\section*{The worst phase step of a voltage-driven heater}

\subsection*{The model and the question}

A heater on a waveguide sets an optical phase, and a digital voltage source drives the heater. The source has finitely many output levels, so the phase has finitely many reachable values. The quantity sought is the largest gap between two neighbouring values. Three premises define the model.

\begin{itemize}
\item[(A)] The heater has a constant resistance $R$, so a voltage $V$ across it dissipates the power $P=V^2/R$.
\item[(B)] The device is in a thermal steady state. The temperature rise is proportional to $P$, and the added optical phase $\phi$ is proportional to the temperature rise. The phase is counted from the unpowered state, is taken as positive on heating, and is not reduced modulo $2\pi$. With $P_\pi$ the power that gives a phase of $\pi$, this means $\phi=\pi P/P_\pi$.
\item[(C)] The source has $N\ge1$ bits. Its $2^N$ codes $k=0,1,\dots,M$ put equally spaced voltages across the heater, starting from zero and ending at $V_{\max}$.
\end{itemize}

Between $2^N$ levels there are $2^N-1$ intervals, so premise (C) reads
\begin{equation}
V_k=kq,\qquad q=\frac{V_{\max}}{M},\qquad M=2^N-1 .
\label{eq:source}
\end{equation}
Premises (A) and (B) combine into a square law,
\begin{equation}
\phi(V)=\frac{\pi V^2}{RP_\pi}=\phi_{\max}\left(\frac{V}{V_{\max}}\right)^2,
\qquad
\phi_{\max}=\frac{\pi V_{\max}^2}{RP_\pi},
\label{eq:law}
\end{equation}
where $\phi_{\max}$ is the phase at the top code. Write $\phi_k=\phi(V_k)$ for the reachable phases. The $k$th step is the one that arrives at code $k$, and the worst step is the largest of them:
\begin{equation}
\Delta_k=\phi_k-\phi_{k-1}\quad(k=1,\dots,M),
\qquad
\Delta_{\max}=\max_k\Delta_k .
\label{eq:def}
\end{equation}
The $M$ steps together span the range, so their mean is $\bar\Delta=\phi_{\max}/M$.

\begin{quote}
\textbf{Stop and predict.} Half of the codes give a voltage below $V_{\max}/2$. What fraction of the phase range contains them? At which end of the range do you expect the widest gap?
\end{quote}

By Eq.~\eqref{eq:law}, half the voltage gives a quarter of the phase. The lower half of the codes is therefore packed into the lowest quarter of the range, and the upper half is spread over the remaining three quarters. The two derivations below locate the widest gap and find its size, each starting afresh from the premises.

\subsection*{First derivation: differences of the ladder}

This route lists the reachable phases, subtracts neighbours and orders the differences. Putting Eq.~\eqref{eq:source} into Eq.~\eqref{eq:law} gives the ladder
\begin{equation}
\phi_k=\phi_{\max}\frac{k^2}{M^2}.
\label{eq:ladder}
\end{equation}
The resistance, the power $P_\pi$ and the full-scale voltage enter through the single combination $\phi_{\max}$.

\begin{quote}
\textbf{Stop and predict.} In units of $\phi_{\max}/M^2$ the ladder begins $0,1,4,9,16$. Write down the first four steps, and then the step that arrives at a general code $k$.
\end{quote}

The first four steps are $1,3,5,7$. In general $k^2-(k-1)^2=2k-1$, so
\begin{equation}
\Delta_k=\phi_{\max}\frac{2k-1}{M^2}.
\label{eq:step}
\end{equation}
The steps are the successive odd multiples of the first one, $\Delta_1=\phi_{\max}/M^2$. The sum of the first $M$ odd numbers is $M(M+1)-M=M^2$, so
\begin{equation}
\sum_{k=1}^{M}\Delta_k=\frac{\phi_{\max}}{M^2}\sum_{k=1}^{M}(2k-1)=\phi_{\max},
\label{eq:sum}
\end{equation}
and the steps fill the range as Eq.~\eqref{eq:def} requires.

\begin{quote}
\textbf{Stop and predict.} To find the largest step, compare each step with the next. Does the difference $\Delta_{k+1}-\Delta_k$ depend on $k$? What is its sign?
\end{quote}

A second subtraction removes $k$:
\begin{equation}
\Delta_{k+1}-\Delta_k=\phi_{\max}\frac{(2k+1)-(2k-1)}{M^2}=\frac{2\phi_{\max}}{M^2}>0 .
\label{eq:second}
\end{equation}
Each step exceeds the one before it by the same positive amount. The largest is therefore the last, from code $M-1$ to code $M$, and setting $k=M$ in Eq.~\eqref{eq:step} gives
\begin{equation}
\boxed{\;\Delta_{\max}=\Delta_M=\phi_{\max}\frac{2M-1}{M^2}\;}
\label{eq:result}
\end{equation}

\begin{quote}
\textbf{Stop and predict.} The steps form an arithmetic progression. Use its first term and its mean to decide whether the last term is a little more or a little less than twice the mean.
\end{quote}

The mean of an arithmetic progression is half the sum of its end terms, so $\Delta_M=2\bar\Delta-\Delta_1$. The worst step falls short of twice the mean by the size of the first step:
\begin{equation}
\frac{\Delta_{\max}}{\bar\Delta}=2-\frac1M .
\label{eq:ratio}
\end{equation}
By Eq.~\eqref{eq:step}, a step equals the mean when $2k-1=M$, that is, at $k=2^{N-1}$. All the steps below this code are finer than the mean, and all those above it are coarser.

\subsection*{Second derivation: the widest empty window}

This route works on the phase axis and uses none of Eqs.~\eqref{eq:ladder}--\eqref{eq:ratio}. It asks how wide an interval of phase can be while containing no reachable value.

Call an open interval $(u,u+w)$ with $0\le u<u+w\le\phi_{\max}$ a \emph{window} of width $w$, and call it \emph{empty} if no reachable phase lies inside it. Both ends of the range are reachable, so every empty window lies between two neighbouring reachable phases. Conversely, the open interval between two neighbours is itself an empty window. Hence $\Delta_{\max}$ is the width of the widest empty window.

To test for emptiness, give each phase a continuous coordinate $x$, equal to the voltage that it requires measured in units of $q$. Inverting Eq.~\eqref{eq:law} for $V\ge0$ gives
\begin{equation}
x(\phi)=\frac{V(\phi)}{q}=M\sqrt{\frac{\phi}{\phi_{\max}}} .
\label{eq:x}
\end{equation}
By premise (C), a phase is reachable when its coordinate is an integer, and is unreachable otherwise. The derivative of the coordinate is the density of codes per unit phase,
\begin{equation}
\rho(\phi)=\frac{dx}{d\phi}=\frac{M}{2\sqrt{\phi_{\max}\,\phi}}\qquad(\phi>0).
\label{eq:density}
\end{equation}
It is positive and strictly decreasing, and its divergence at $\phi=0$ is integrable. Define the \emph{content} of a window as
\begin{equation}
C(u,w)=\int_u^{u+w}\rho(\phi)\,d\phi=x(u+w)-x(u).
\label{eq:content}
\end{equation}
The content is the length of the window's image on the $x$ axis, and it need not be an integer.

\begin{quote}
\textbf{Stop and predict.} How large can the content of an empty window be? Think of an open interval on a line on which the integers are marked.
\end{quote}

Let the image begin at $a=x(u)$. The integer $\lfloor a\rfloor+1$ is greater than $a$ and at most $a+1$. If $C>1$, this integer lies strictly inside the image, and the window contains a reachable phase. An empty window must therefore satisfy
\begin{equation}
C(u,w)\le1 .
\label{eq:empty}
\end{equation}

\begin{quote}
\textbf{Stop and predict.} Keep the width fixed and slide the window towards larger phase. Does its content rise or fall? Where is the content least?
\end{quote}

The window gains content at its upper edge and loses content at its lower edge, where the density is higher. For $u>0$, differentiation of Eq.~\eqref{eq:content} gives
\begin{equation}
\frac{\partial C}{\partial u}=\rho(u+w)-\rho(u)<0 .
\label{eq:slide}
\end{equation}
Since $C$ is also continuous at $u=0$, the least content at a given width belongs to the top window, the one with $u+w=\phi_{\max}$. That content is
\begin{equation}
C_{\mathrm{top}}(w)=\int_{\phi_{\max}-w}^{\phi_{\max}}\rho(\phi)\,d\phi
=M\left(1-\sqrt{1-\frac{w}{\phi_{\max}}}\right).
\label{eq:top}
\end{equation}
It rises continuously and strictly from $0$ to $M$ as $w$ goes from $0$ to $\phi_{\max}$. Because $M\ge1$, there is one width $w_*$ at which $C_{\mathrm{top}}(w_*)=1$. Any wider window, wherever it is placed, has
\begin{equation}
C(u,w)\ge C_{\mathrm{top}}(w)>1\qquad(w>w_*),
\label{eq:bound}
\end{equation}
and by Eq.~\eqref{eq:empty} it is not empty. This proves $\Delta_{\max}\le w_*$.

\begin{quote}
\textbf{Stop and predict.} A window of content $1$ can still contain a reachable phase, as the image $(1/2,3/2)$ shows. Which fact about the top of the range makes the top window of width $w_*$ empty?
\end{quote}

The upper end of the range is itself a code, $x(\phi_{\max})=M$. The image of the top window of width $w_*$ is thus the open interval $(M-1,M)$, which contains no integer. The bound is attained, and $\Delta_{\max}=w_*$. By Eq.~\eqref{eq:slide}, every other window of this width has content greater than $1$, so the worst step lies at the top of the range and nowhere else.

It remains to solve $C_{\mathrm{top}}(w_*)=1$. Dividing Eq.~\eqref{eq:top} by $M$ and isolating the root gives
\begin{equation}
\sqrt{1-\frac{w_*}{\phi_{\max}}}=1-\frac1M .
\label{eq:solve}
\end{equation}
Neither side is negative, so squaring introduces no false solution:
\begin{equation}
\boxed{\;\Delta_{\max}=w_*=\phi_{\max}\left(\frac2M-\frac1{M^2}\right)=\phi_{\max}\frac{2M-1}{M^2}\;}
\label{eq:result2}
\end{equation}
This agrees with Eq.~\eqref{eq:result}.

\begin{quote}
\textbf{Stop and predict.} The reciprocal density $1/\rho(\phi_{\max})$ is the phase per code at the top of the range. Is it larger or smaller than the worst step?
\end{quote}

Inside the top window the density exceeds its end value $\rho(\phi_{\max})=M/(2\phi_{\max})$. Hence $1=C_{\mathrm{top}}(w_*)>w_*\rho(\phi_{\max})$, which gives
\begin{equation}
\Delta_{\max}<\frac{1}{\rho(\phi_{\max})}=\frac{2\phi_{\max}}{M}.
\label{eq:upper}
\end{equation}
On this route the factor $2$ arises because the density at the top is half of the mean density $M/\phi_{\max}$.

\subsection*{The result in terms of bits}

\begin{quote}
\textbf{Stop and predict.} To reach the estimate $2\phi_{\max}/2^N$ from Eq.~\eqref{eq:result}, first drop the $-1$ in the numerator and then replace $M$ by $2^N$. The first change raises the value and the second lowers it. Which has the greater effect?
\end{quote}

With $2^N=M+1$, the ratio of the worst step to the estimate is
\begin{equation}
\frac{\Delta_{\max}}{2\phi_{\max}/2^N}=\frac{(2M-1)(M+1)}{2M^2}=1+\frac{M-1}{2M^2}.
\label{eq:estimate}
\end{equation}
The two changes cancel for $N=1$, and for $N\ge2$ the second prevails, so the estimate is too small. The relative excess $(M-1)/(2M^2)$ is less than $1/(2M)$ and tends to zero as $N$ grows. Together with Eq.~\eqref{eq:upper}, this gives
\begin{equation}
\frac{2\phi_{\max}}{2^N}\le\Delta_{\max}<\frac{2\phi_{\max}}{2^N-1}.
\label{eq:bracket}
\end{equation}

For comparison, take a source whose codes are equally spaced in power. By premise (B), its phase steps are all equal. With $N$ bits they have the size $\phi_{\max}/M$. With $N-1$ bits there are $(M-1)/2$ steps, each of size $2\phi_{\max}/(M-1)$. For $N\ge2$, Eqs.~\eqref{eq:ratio} and \eqref{eq:upper} place $\Delta_{\max}$ strictly between these two sizes. Judged by the worst step, equal spacing in voltage therefore costs less than one bit, and the cost approaches one bit as $N$ grows.

Now require that no step exceed a tolerance $\delta$, with $0<\delta\le\phi_{\max}$. Since $C_{\mathrm{top}}$ increases with width, the condition $w_*\le\delta$ is equivalent to $C_{\mathrm{top}}(\delta)\ge1$. By Eq.~\eqref{eq:top}, the number of bits must satisfy
\begin{equation}
2^N-1\ge\frac{1}{1-\sqrt{1-\delta/\phi_{\max}}} .
\label{eq:bits}
\end{equation}

\subsection*{An 8-bit phase shifter in a mesh}

Take $N=8$ and $\phi_{\max}=2\pi$, so that $M=255$. For a model heater with an assumed resistance of 400~$\Omega$ and an assumed $P_\pi$ of 20~mW, Eq.~\eqref{eq:law} requires a full-scale voltage of 4~V. The voltage increment $q$ is then 15.7~mV.

\begin{quote}
\textbf{Stop and predict.} The mean step is 24.64~mrad. Estimate the worst step. Would it change if the resistance were doubled and $V_{\max}$ were reset to cover $2\pi$?
\end{quote}

Equation~\eqref{eq:step} gives the following steps.

\begin{center}
\begin{tabular}{rrrr}
\hline
$k$ & $V_k$ (V) & $\Delta_k$ (mrad) & $\Delta_k/\bar\Delta$ \\
\hline
1 & 0.016 & 0.097 & 0.0039 \\
64 & 1.004 & 12.272 & 0.4980 \\
128 & 2.008 & 24.640 & 1.0000 \\
255 & 4.000 & 49.183 & 1.9961 \\
\hline
\end{tabular}
\end{center}

The worst step is 49.18~mrad, or 2.82 degrees. It exceeds the estimate $2\phi_{\max}/2^N$, which is 49.09~mrad, by 0.195\,\%. The voltages in the table belong to the model heater, whereas the phase steps are fixed by $N$ and $\phi_{\max}$. Doubling $R$ multiplies the required $V_{\max}$ by $\sqrt2$ and leaves every phase step unchanged.

If a target phase is set to the nearest reachable value, the error is at most half of the gap in which the target lies. The largest error is thus $\Delta_{\max}/2$, here 24.6~mrad, for a target in the middle of the top gap. Identifying phases modulo $2\pi$ does not reduce it: the top code then coincides with code zero, and no new value falls inside any gap.

Let the shifter sit in one arm of a mesh cell, modelled as a lossless Mach--Zehnder interferometer with balanced couplers. The phase difference between the arms is $\theta=\phi+\theta_0$, with a fixed bias $\theta_0$. Choose the output port whose field amplitude, relative to the input, has the modulus $|1-e^{i\theta}|/2$. Its power fraction is $T=(1-\cos\theta)/2$, and one step changes this by
\begin{equation}
T_k-T_{k-1}=\sin\left(\theta_0+\frac{\phi_k+\phi_{k-1}}{2}\right)\sin\frac{\Delta_k}{2}.
\label{eq:mzi}
\end{equation}
Since $\Delta_{\max}<\pi$ here, the magnitude of the change is at most $\sin(\Delta_{\max}/2)$, or 2.46\,\% of the input power. This bound is reached when the bias puts the middle of the top step at $\theta=\pi/2$.

\begin{quote}
\textbf{Stop and predict.} How many bits keep every step within a tolerance of 0.01~rad? Use the fact that an added bit halves the estimate $2\phi_{\max}/2^N$.
\end{quote}

Equation~\eqref{eq:bits} demands $M\ge1256.1$, which is first met at $N=11$. The worst step is then 6.14~mrad. With one bit fewer it is 12.3~mrad, which exceeds the tolerance.

\subsection*{What each route assumes}

Both routes rest on premises (A), (B) and (C), and both hold for every $N\ge1$ and every $\phi_{\max}>0$ under those premises. Both compare settled phases, as premise (B) prescribes. They differ in how they use the square law and the spacing of the voltages.

\paragraph{The first route.}
It needs the phase at the $M+1$ codes and makes no assumption about the phase between them. It uses no derivative and no inverse function. The square law and the equal voltage spacing enter together at the outset, in Eq.~\eqref{eq:ladder}, and both the position and the size of the worst step are read from that formula. In return it gives every step. The same equation also uses the premise that the lowest voltage is zero.

\begin{quote}
\textbf{Stop and predict.} Let the source start from a positive voltage and keep equal increments. Is the top step still the worst? Is its ratio to the mean step still $2-1/M$?
\end{quote}

Write $V_k=(b+k)q$ with $b\ge0$, and let $\kappa=\pi/(RP_\pi)$. Then $\phi_k=\kappa q^2(b+k)^2$, and subtraction gives $\Delta_k=\kappa q^2(2b+2k-1)$, which still increases with $k$. The range covered is $\phi_M-\phi_0=\kappa q^2M(2b+M)$, so the mean step is $\kappa q^2(2b+M)$ and
\begin{equation}
\frac{\Delta_M}{\bar\Delta}=\frac{2b+2M-1}{2b+M}=1+\frac{M-1}{2b+M}.
\label{eq:offset}
\end{equation}
The top step remains the worst. For $M>1$ its ratio to the mean equals $2-1/M$ at $b=0$ and falls towards $1$ as $b$ grows. The size given in Eq.~\eqref{eq:result} thus depends on the source starting from zero.

\paragraph{The second route.}
It needs a phase defined for all voltages in the range, continuous and strictly increasing, with an inverse that is differentiable for $\phi>0$. Equal voltage spacing enters through the statement that the reachable phases have integer $x$. The upper bound needs a decreasing density, and attaining the bound needs the top of the range to be a code. The particular form of the square law is used to show that the density decreases and to evaluate the integral in Eq.~\eqref{eq:top}. Any other law with a strictly decreasing density therefore also has its worst step at the top, with a width fixed by $C_{\mathrm{top}}(w_*)=1$.

\begin{quote}
\textbf{Stop and predict.} Replace premise (A) by a resistance that rises linearly with temperature, and reset $V_{\max}$ so that the top code still gives $\phi_{\max}$. Which survives, the position of the worst step or its size?
\end{quote}

Put $y=\phi/\phi_{\max}$. By premise (B), both the power and the temperature rise are proportional to $y$. The resistance is then $R_0(1+\epsilon y)$, where $R_0$ is its unpowered value and $\epsilon>0$ is its fractional rise at full power. From $V^2=PR$, the voltage is proportional to $\sqrt{y(1+\epsilon y)}$, so
\begin{equation}
x=M\sqrt{\frac{y(1+\epsilon y)}{1+\epsilon}},
\qquad
\frac{d^2x}{dy^2}=-\frac{M}{4\sqrt{1+\epsilon}\,\bigl[y(1+\epsilon y)\bigr]^{3/2}}<0 .
\label{eq:warm}
\end{equation}
The density still decreases strictly, so the worst step stays at the top. Its lower edge $y_*$ satisfies $x=M-1$, that is, $y_*(1+\epsilon y_*)=(1+\epsilon)(1-1/M)^2$. The positive root of this quadratic gives
\begin{equation}
w_*=\phi_{\max}\left[1-\frac{\sqrt{1+4\epsilon(1+\epsilon)(1-1/M)^2}-1}{2\epsilon}\right],
\label{eq:warmstep}
\end{equation}
which returns to Eq.~\eqref{eq:result2} as $\epsilon\to0$. For the 8-bit, $2\pi$ shifter with an assumed $\epsilon=0.2$, the model's worst step is 42.2~mrad, smaller than the 49.2~mrad found at constant resistance. The position of the worst step follows from the decreasing density of codes, while the size $\phi_{\max}(2M-1)/M^2$ uses the square law as well.

The step grows all the way to the top code, both at constant resistance and with $\epsilon=0.2$, as the plot of $\Delta_k$ against $k$ for the 8-bit, $2\pi$ shifter shows. At constant resistance the steps lie on a straight line that crosses the mean $\bar\Delta$ at $k=128$ and ends just below $2\bar\Delta$. The rising resistance leaves the mean unchanged, making the low steps slightly coarser and the top steps finer.

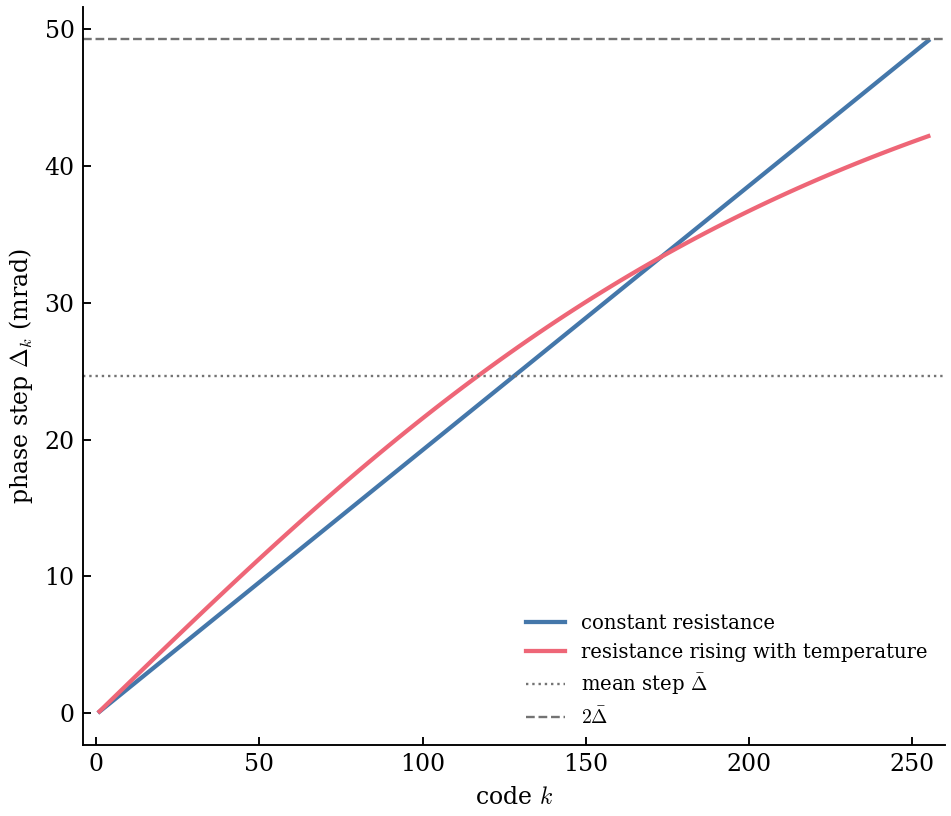

